# How a bonded pair's bow responds to thickness and depletion

**Question.** A silicon layer of 100 µm is anodically bonded to 500 µm of glass. The depleted glass beside the interface shrinks and bends the pair. How do the sign and size of the bow respond if, one at a time,

1. the depleted layer becomes twice as thick at the same strain,
2. the silicon is 200 µm thick,
3. the silicon is 500 µm thick,
4. the glass is 250 µm thick?

## The result to use

Let $y$ run from the interface at $y=0$ into the silicon, which fills $0<y<h_s$. The glass fills $-h_g<y<0$. Both layers are linearly elastic, with biaxial moduli $M_s$ and $M_g$. The depleted layer $-x_d<y<0$ keeps the modulus of the glass and has an equal in-plane free strain $e$ in both directions, with $e<0$ for shrinkage. No other free strain and no external load acts.

The stress-free position of pure bending, the neutral plane, lies at the stiffness-weighted mean height

$$z=\frac{M_sh_s^2-M_gh_g^2}{2(M_sh_s+M_gh_g)} .$$

The bending stiffness about it is

$$D=\frac{M_sh_s^3+M_gh_g^3}{3}-(M_sh_s+M_gh_g)z^2 .$$

The total in-plane strain is linear in $y$ with slope $\kappa$. Zero net moment about the neutral plane then requires

$$D\kappa=M_g e\int_{-x_d}^{0}(y-z)\,dy=-M_g e\,x_d\left(z+\frac{x_d}{2}\right).$$

For $x_d\ll 2|z|$ the first term gives $\kappa=-M_g e x_d z/D$. With $m=M_s/M_g$ and $t=h_s/h_g$ this becomes

$$\kappa=\frac{6e x_d}{h_g^2}F(t),\qquad F(t)=\frac{1-mt^2}{1+4mt+6mt^2+4mt^3+m^2t^4}.$$

Positive $\kappa$ makes the silicon face convex. For small slopes and uniform curvature, a wafer of radius $R$ has the signed bow $b=\kappa R^2/2$, positive when the centre is displaced towards the silicon side relative to the rim.

## The reference pair

For (001) silicon with free faces, zero normal stress gives $M_s=C_{11}+C_{12}-2C_{12}^2/C_{11}$. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) yield $M_s=$ 180 GPa.

The model glass has an assumed $M_g=$ 80 GPa, an assumed depleted thickness $x_d=$ 1 µm and an assumed free strain $e=$ −0.001. The wafer radius is 100 mm. Hence:

- $m=$ 2.25 and $F=$ 0.266.
- $z=$ −157 µm, so the neutral plane lies in the glass.
- $b=$ −31.9 µm, so the silicon face is concave.

The omitted term $x_d/2$ is 0.32 % of $|z|$ here.

## Predict first by reasoning

**Change 1: twice the depleted thickness.** Curvature is proportional to $x_d$ at first order. The bow keeps its sign and doubles.

**Change 2: silicon twice as thick.** Here $t$ doubles while $h_g$ stays fixed. The numerator of $F$ falls but remains positive, and its denominator rises. The bow therefore keeps its sign and shrinks. The numerator alone limits the new bow to less than 0.703 times the reference.

**Change 3: silicon as thick as the glass.** Now $t=1$. Since $m>1$, the numerator is negative and the bow reverses. Its size follows from

$$|F(1)|=\frac{m-1}{1+14m+m^2}<\frac{1}{14},$$

so the magnitude is less than 0.269 times the reference.

**Change 4: glass half as thick.** The ratio $t$ is the same as in change 2, so $F$ is the same too. The factor $1/h_g^2$, however, is four times as large. The bow keeps its sign, and its ratio to the reference is four times the ratio in change 2. It grows if that earlier ratio exceeds $1/4$.

## Then calculate

Each row changes one quantity and leaves the others at their reference values.

| Change | Signed bow (µm) | Ratio to reference |
|---|---:|---:|
| Reference | −31.9 | 1 |
| 1. Depleted thickness doubled | −63.8 | 2 |
| 2. Silicon 200 µm | −10.3 | 0.322 |
| 3. Silicon 500 µm | 4.00 | −0.125 |
| 4. Glass 250 µm | −41.1 | 1.29 |

The ratio in change 2 exceeds $1/4$, so thinning the glass in change 4 increases the bow. The interface moves closer to the neutral plane, but the bending stiffness falls by a larger factor: $|z|$ drops to 0.268 of its reference value and $D$ to 0.208.

## Where the sign changes

Between changes 2 and 3 the first-order bow passes through zero. This happens at $M_sh_s^2=M_gh_g^2$, or

$$h_s=h_g\sqrt{\frac{M_g}{M_s}} .$$

For the unchanged glass this is a silicon thickness of 333 µm. The neutral plane then coincides with the interface. The term $x_d/2$ leaves a bow of 36.0 nm, directed towards the silicon side because the shrinking layer lies just below the neutral plane.

Silicon thickness $h_s$ is varied in the plot of the first-order bow for glass 500 µm and 250 µm thick, with the moduli, $x_d=$ 1 µm, $e=$ −0.001 and $R=$ 100 mm held fixed. Both curves rise from negative to positive bow, and the thinner glass reverses at a smaller silicon thickness.

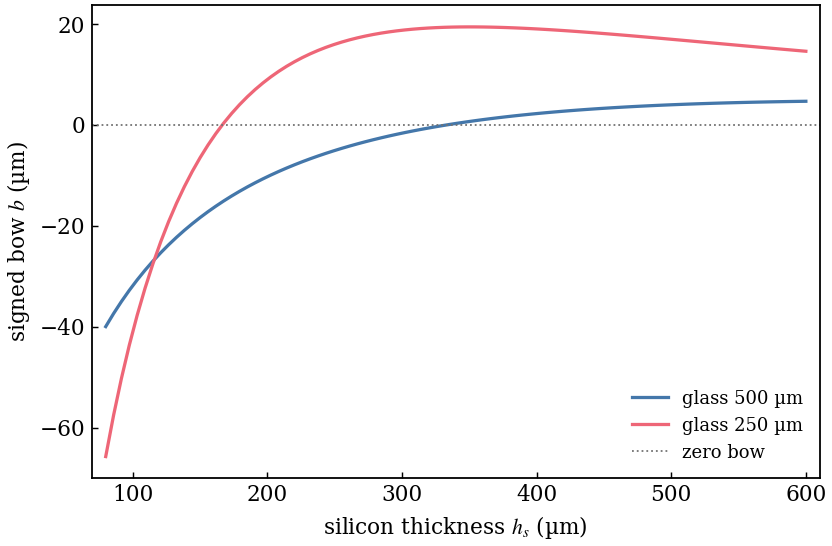

